# Critical sliding speed for stick-slip on a Stribeck curve

A polishing carrier presses a wafer against a moving pad. Friction that falls as the sliding speed rises feeds energy into a vibration of the carrier along the sliding direction, and damping takes energy out. This guide finds the speed at which the two balance, and then what a growing vibration leads to. At each **Predict** stop, commit to an answer before reading on.

## 1. Premises and conventions

**Sliding speed.** The platen and the carrier turn in the same sense at the same angular velocity $\boldsymbol\Omega$, with their axes separated by the vector $\mathbf d$. At a point $\mathbf r$ from the platen axis, the pad moves at $\boldsymbol\Omega\times\mathbf r$ and the wafer at $\boldsymbol\Omega\times(\mathbf r-\mathbf d)$. The velocity of the pad relative to the wafer is therefore

$$\boldsymbol\Omega\times\mathbf r-\boldsymbol\Omega\times(\mathbf r-\mathbf d)=\boldsymbol\Omega\times\mathbf d ,$$

which is the same at every point of the wafer. Its magnitude is $V=\Omega d$.

**Carrier.** The carrier and wafer together have mass $m$. They can shift by $x(t)$ along the direction of $\boldsymbol\Omega\times\mathbf d$, against a spring of stiffness $k$ and a damper of coefficient $c$, all positive. The shift is taken as small compared with $d$, so $V$ stays constant. The relative sliding speed is then

$$v=V-\dot x .$$

**Load and friction.** The normal load $N$ is constant. For $v>0$ the pad drags the carrier towards positive $x$ with force $N\mu(v)$, where

$$\mu(v)=\mu_k+\Delta\mu\,e^{-v/V_s},\qquad \mu_k,\ \Delta\mu,\ V_s>0 .$$

This is the falling branch of a Stribeck curve. The coefficient responds to the momentary speed without delay. At $v=0$ the friction force takes whatever value keeps the surfaces together, up to the magnitude $N\mu(0)$.

Newton's second law for $v>0$ reads

$$m\ddot x+c\dot x+kx=N\mu(V-\dot x). \tag{1}$$

## 2. Steady sliding and small disturbances

In steady sliding $\dot x=\ddot x=0$, so the spring holds the friction force at the deflection

$$x_0=\frac{N\mu(V)}{k}.$$

Put $x=x_0+y$ and subtract $kx_0=N\mu(V)$ from equation (1):

$$m\ddot y+c\dot y+ky=N\Delta\mu\,e^{-V/V_s}\left(e^{\dot y/V_s}-1\right). \tag{2}$$

The constant part $\mu_k$ has cancelled. It adds $N\mu_k/k$ to the steady deflection and does not appear in equation (2).

> **Predict.** The carrier momentarily moves along with the pad, so $\dot y>0$. Does the friction force rise or fall, and does the change help or oppose the motion?

The relative speed falls, so the friction coefficient rises. The extra force points along $\dot y$ and does positive work. When $\dot y<0$, the friction force drops below its mean. The change again points along $\dot y$, and again its work is positive.

For $|\dot y|\ll V_s$, expand $e^{\dot y/V_s}-1$ to first order and move the result to the left:

$$m\ddot y+(c-s)\dot y+ky=0,\qquad s(V)=\frac{N\Delta\mu}{V_s}e^{-V/V_s}. \tag{3}$$

The falling friction curve acts as a negative damper of strength $s$.

## 3. The threshold speed

Insert $y\propto e^{\lambda t}$ into equation (3):

$$m\lambda^2+(c-s)\lambda+k=0 .$$

The two roots satisfy

$$\lambda_1+\lambda_2=\frac{s-c}{m},\qquad \lambda_1\lambda_2=\frac{k}{m}>0 .$$

If the roots are real, their positive product gives them equal signs, which is the sign of their sum. If they are complex conjugates, each has a real part equal to half the sum. In both cases:

- for $s<c$, both real parts are negative and small disturbances decay;
- for $s>c$, both real parts are positive and small disturbances grow.

When the roots are complex, the growth rate of the vibration is

$$\sigma=\frac{s-c}{2m}. \tag{4}$$

Steady sliding is thus linearly unstable when

$$\frac{N\Delta\mu}{V_s}e^{-V/V_s}>c . \tag{5}$$

> **Predict.** Will a stiffer spring or a heavier carrier move the threshold?

Neither $k$ nor $m$ appears in condition (5), so neither moves it. The mass changes the growth rate, and both change the frequency.

To solve for the speed, define the dimensionless ratio

$$R=\frac{N\Delta\mu}{cV_s}.$$

Condition (5) becomes $Re^{-V/V_s}>1$. Taking the logarithm, which preserves the inequality, gives $V<V_s\ln R$. The critical speed is

$$\boxed{V_c=V_s\ln\frac{N\Delta\mu}{cV_s}\qquad (R>1)} \tag{6}$$

For $R>1$, steady sliding is linearly unstable at $0<V<V_c$ and linearly stable at $V>V_c$. For $R\le1$, the negative damping stays below $c$ at every $V>0$, and no threshold exists.

## 4. How the parameters move the threshold

> **Predict.** The load is doubled and all else is held. Does $V_c$ double?

Not in general. The load stands inside the logarithm, so doubling it adds $V_s\ln2$ to $V_c$. Doubling the damping subtracts the same amount, provided $R$ stays above 1.

> **Predict.** Now $V_s$ is raised, so that friction falls over a wider range of speeds. Does $V_c$ rise or fall?

Both can happen, because $V_s$ appears twice. A larger $V_s$ spreads the fall of friction to higher speeds but makes the curve less steep at the start. Let $z=1/R=cV_s/(N\Delta\mu)$. Then

$$V_c=\frac{N\Delta\mu}{c}\,z\ln\frac1z,\qquad \frac{d}{dz}\left(z\ln\frac1z\right)=\ln\frac1z-1 .$$

The derivative is positive for $z<1/e$ and negative for $z>1/e$. The maximum therefore lies at $z=1/e$, and

$$V_c\le\frac{N\Delta\mu}{e\,c}. \tag{7}$$

A speed above this bound gives linear stability for any value of $V_s$. The bound needs the friction drop $\Delta\mu$ but not the speed scale over which it occurs.

## 5. From growing vibration to sticking

Linear theory says that a small vibration grows below $V_c$. Whether it goes on growing until the surfaces stop sliding depends on the full exponential in equation (2).

Let $\omega_0=\sqrt{k/m}$ and assume weak damping and weak friction feedback:

$$\frac{c}{m\omega_0}\ll1,\qquad \frac{N\Delta\mu}{V_s\,m\omega_0}\ll1 . \tag{8}$$

The second ratio uses the steepest slope of the friction curve, found at $v=0$, so it covers every motion with $v\ge0$. To leading order in these ratios the motion over one cycle is sinusoidal,

$$\dot y=A\cos\theta,\qquad y=\frac{A}{\omega_0}\sin\theta,\qquad \dot\theta=\omega_0,$$

with a velocity amplitude $A$ that changes slowly. The vibration energy is $E=\tfrac12m\dot y^2+\tfrac12ky^2=\tfrac12mA^2$.

Multiply equation (2) by $\dot y$ to obtain the energy balance:

$$\dot E=-c\dot y^2+N\Delta\mu\,e^{-V/V_s}\,\dot y\left(e^{\dot y/V_s}-1\right).$$

Now average over a cycle at fixed $A$, with $a=A/V_s$. The averages of $\cos\theta$ and $\cos^2\theta$ are $0$ and $\tfrac12$. The remaining one follows by integration by parts, in which the boundary term vanishes:

$$\frac1\pi\int_0^\pi\cos\theta\,e^{a\cos\theta}d\theta=\frac a\pi\int_0^\pi\sin^2\theta\,e^{a\cos\theta}d\theta=\frac a2\,h(a),$$

$$h(a)=\frac2\pi\int_0^\pi\sin^2\theta\,e^{a\cos\theta}d\theta=\frac{2I_1(a)}{a}.$$

Here $I_1$ is the modified Bessel function of the first kind. Since $\dot E=mA\dot A$ and $N\Delta\mu=cV_sR$, the averaged balance is

$$mA\dot A=-\frac{cA^2}{2}+cV_sR\,e^{-V/V_s}\,A\,\frac{a\,h(a)}{2}.$$

Divide by $mA$ and use $V_sa=A$:

$$\dot A=\frac{cA}{2m}\left[R\,e^{-V/V_s}\,h\!\left(\frac{A}{V_s}\right)-1\right]. \tag{9}$$

As $A\to0$, $h\to1$ and equation (9) returns the growth rate (4).

> **Predict.** As the amplitude grows, does the exponential friction law weaken the energy supply relative to the damping, or strengthen it?

Pairing $\theta$ with $\pi-\theta$ in the integral gives

$$h(a)=\frac4\pi\int_0^{\pi/2}\sin^2\theta\,\cosh(a\cos\theta)\,d\theta .$$

This equals 1 at $a=0$ and increases with $a$. The supply strengthens relative to the damping. The friction gained when the carrier moves with the pad outweighs the friction lost on the return.

**At or below the threshold.** For $0<V\le V_c$ we have $Re^{-V/V_s}\ge1$, so the bracket in equation (9) is positive for every $A>0$. The amplitude grows until $A=V$. At that point the relative speed $V-\dot y$ touches zero.

With $v=0$ the carrier moves at $\dot x=V$ without acceleration, and the friction force needed to keep it there is $cV+kx$. The surfaces stick if $|cV+kx|\le N\mu(0)$. During sticking $x$ increases at the rate $V$, until $cV+kx$ reaches $N\mu(0)$ and slip begins again.

**Above the threshold.** For $V>V_c>0$ the bracket is negative at small $A$ and changes sign at the amplitude $A_*$ defined by

$$h\!\left(\frac{A_*}{V_s}\right)=e^{(V-V_c)/V_s}. \tag{10}$$

Disturbances below $A_*$ decay and disturbances above it grow. The growing ones can start from smooth sliding if $A_*<V$. Because $h$ increases, this means $h(V/V_s)>e^{V/V_s}/R$, or with $u=V/V_s$,

$$e^{-u}h(u)>\frac1R,\qquad e^{-u}h(u)=\frac2\pi\int_0^\pi\sin^2\theta\,e^{-u(1-\cos\theta)}d\theta .$$

The integral form shows that $e^{-u}h(u)$ falls steadily from 1 towards 0 as $u$ increases. For $R>1$ there is thus one speed $V_u=V_su_*$ at which

$$e^{-u_*}h(u_*)=\frac1R. \tag{11}$$

At $V=V_c$ the left side of the inequality equals $h(V_c/V_s)/R$, which exceeds $1/R$. Hence $V_u>V_c$, and three ranges follow under conditions (8):

| Sliding speed | Vibration with $0<A<V$ |
|---|---|
| $0<V\le V_c$ | grows to zero relative speed |
| $V_c<V<V_u$ | decays if $A<A_*$, grows to zero relative speed if $A>A_*$ |
| $V>V_u$ | decays |

The speed $V_c$ is therefore the limit for small disturbances. Between $V_c$ and $V_u$, a large enough knock can still bring the relative speed to zero.

## 6. Numerical illustration: a copper wafer on a soft pad

Consider a model carrier that polishes a copper wafer on a soft pad with an inhibitor-rich slurry. The pad, copper surface and slurry enter through $\Delta\mu$ and $V_s$, which are assumed here. The results belong to this model.

| Quantity | Value | Status |
|---|---|---|
| Uniform pressure $p$ | 14 kPa | given |
| Wafer radius $r_w$ | 150 mm | given |
| Axis separation $d$ | 200 mm | given |
| Friction drop $\Delta\mu$ | 0.1 | assumed |
| Speed scale $V_s$ | 0.2 m/s | assumed |
| Damping $c$ | 100 kg/s | assumed |
| Moving mass $m$ | 20 kg | assumed |
| Stiffness $k$ | 2000 N/mm | assumed |

**Threshold.** The load is $N=p\pi r_w^2=$ 990 N, which gives $R=$ 4.95. This exceeds 1, so a threshold exists:

$$V_c=V_s\ln R .$$

Its value is 0.320 m/s. From $V=\Omega d$, it corresponds to 15.3 revolutions per minute of platen and carrier. The bound (7), which holds for any $V_s$, is 0.364 m/s.

> **Predict.** The carrier runs at 0.25 m/s. Does a small vibration grow or decay?

This speed lies below $V_c$, so the vibration grows. The negative damping is $s=$ 142 kg/s, larger than $c$. Equation (4) gives a growth rate of 1.04 s⁻¹, so a small vibration multiplies by $e$ in 0.958 s.

**A large knock.** The ratios in (8) are 0.0158 and 0.0782; the amplitude results below are leading order in them. At 0.35 m/s, which is above $V_c$, equation (10) gives $A_*=$ 0.223 m/s. The corresponding displacement amplitude $A_*/\omega_0$ is 0.704 mm. A smaller vibration dies out, while a larger one grows until the relative speed touches zero.

Equation (11) gives $V_u=$ 0.423 m/s. In this model, small disturbances decay above 0.320 m/s, and every vibration with $A<V$ decays above 0.423 m/s.

The threshold curve rises from $V_c$ at small amplitude and meets the line $A=V$ at $V_u$. It gives the sliding speed at which a vibration of velocity amplitude $A$ neither grows nor decays according to equation (10), with $N=$ 990 N, $\Delta\mu=$ 0.1, $V_s=$ 0.2 m/s and $c=$ 100 kg/s held fixed. In the region above the line $A=V$, vibrations decay if the sliding speed lies above the threshold curve and grow to zero relative speed if it lies below.

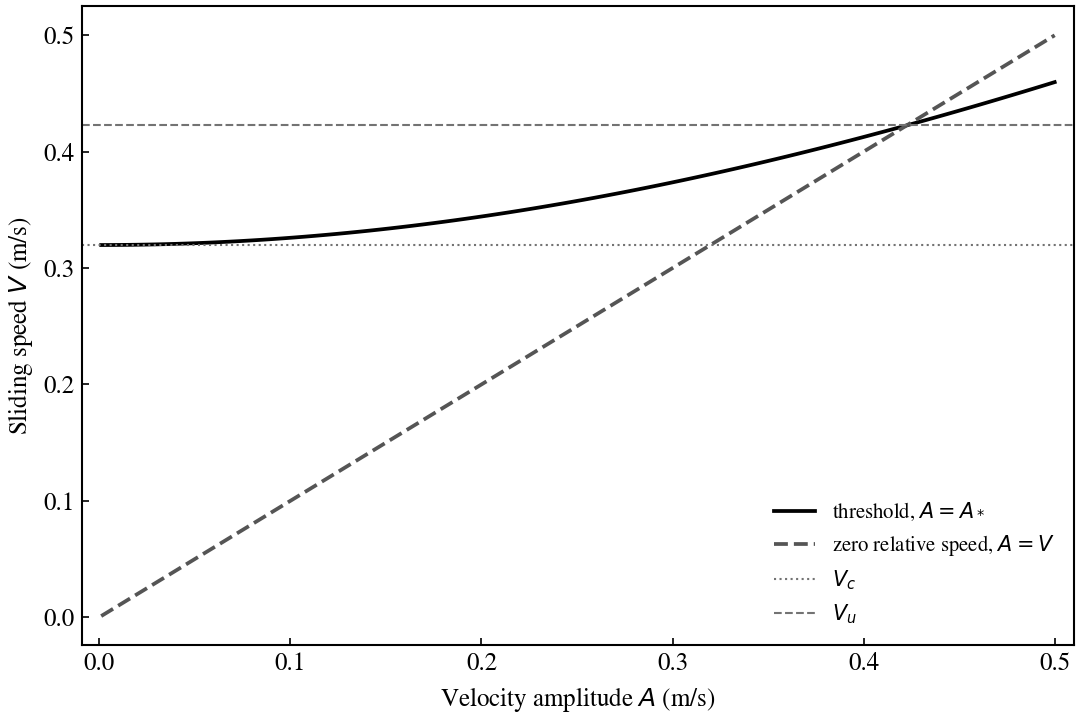

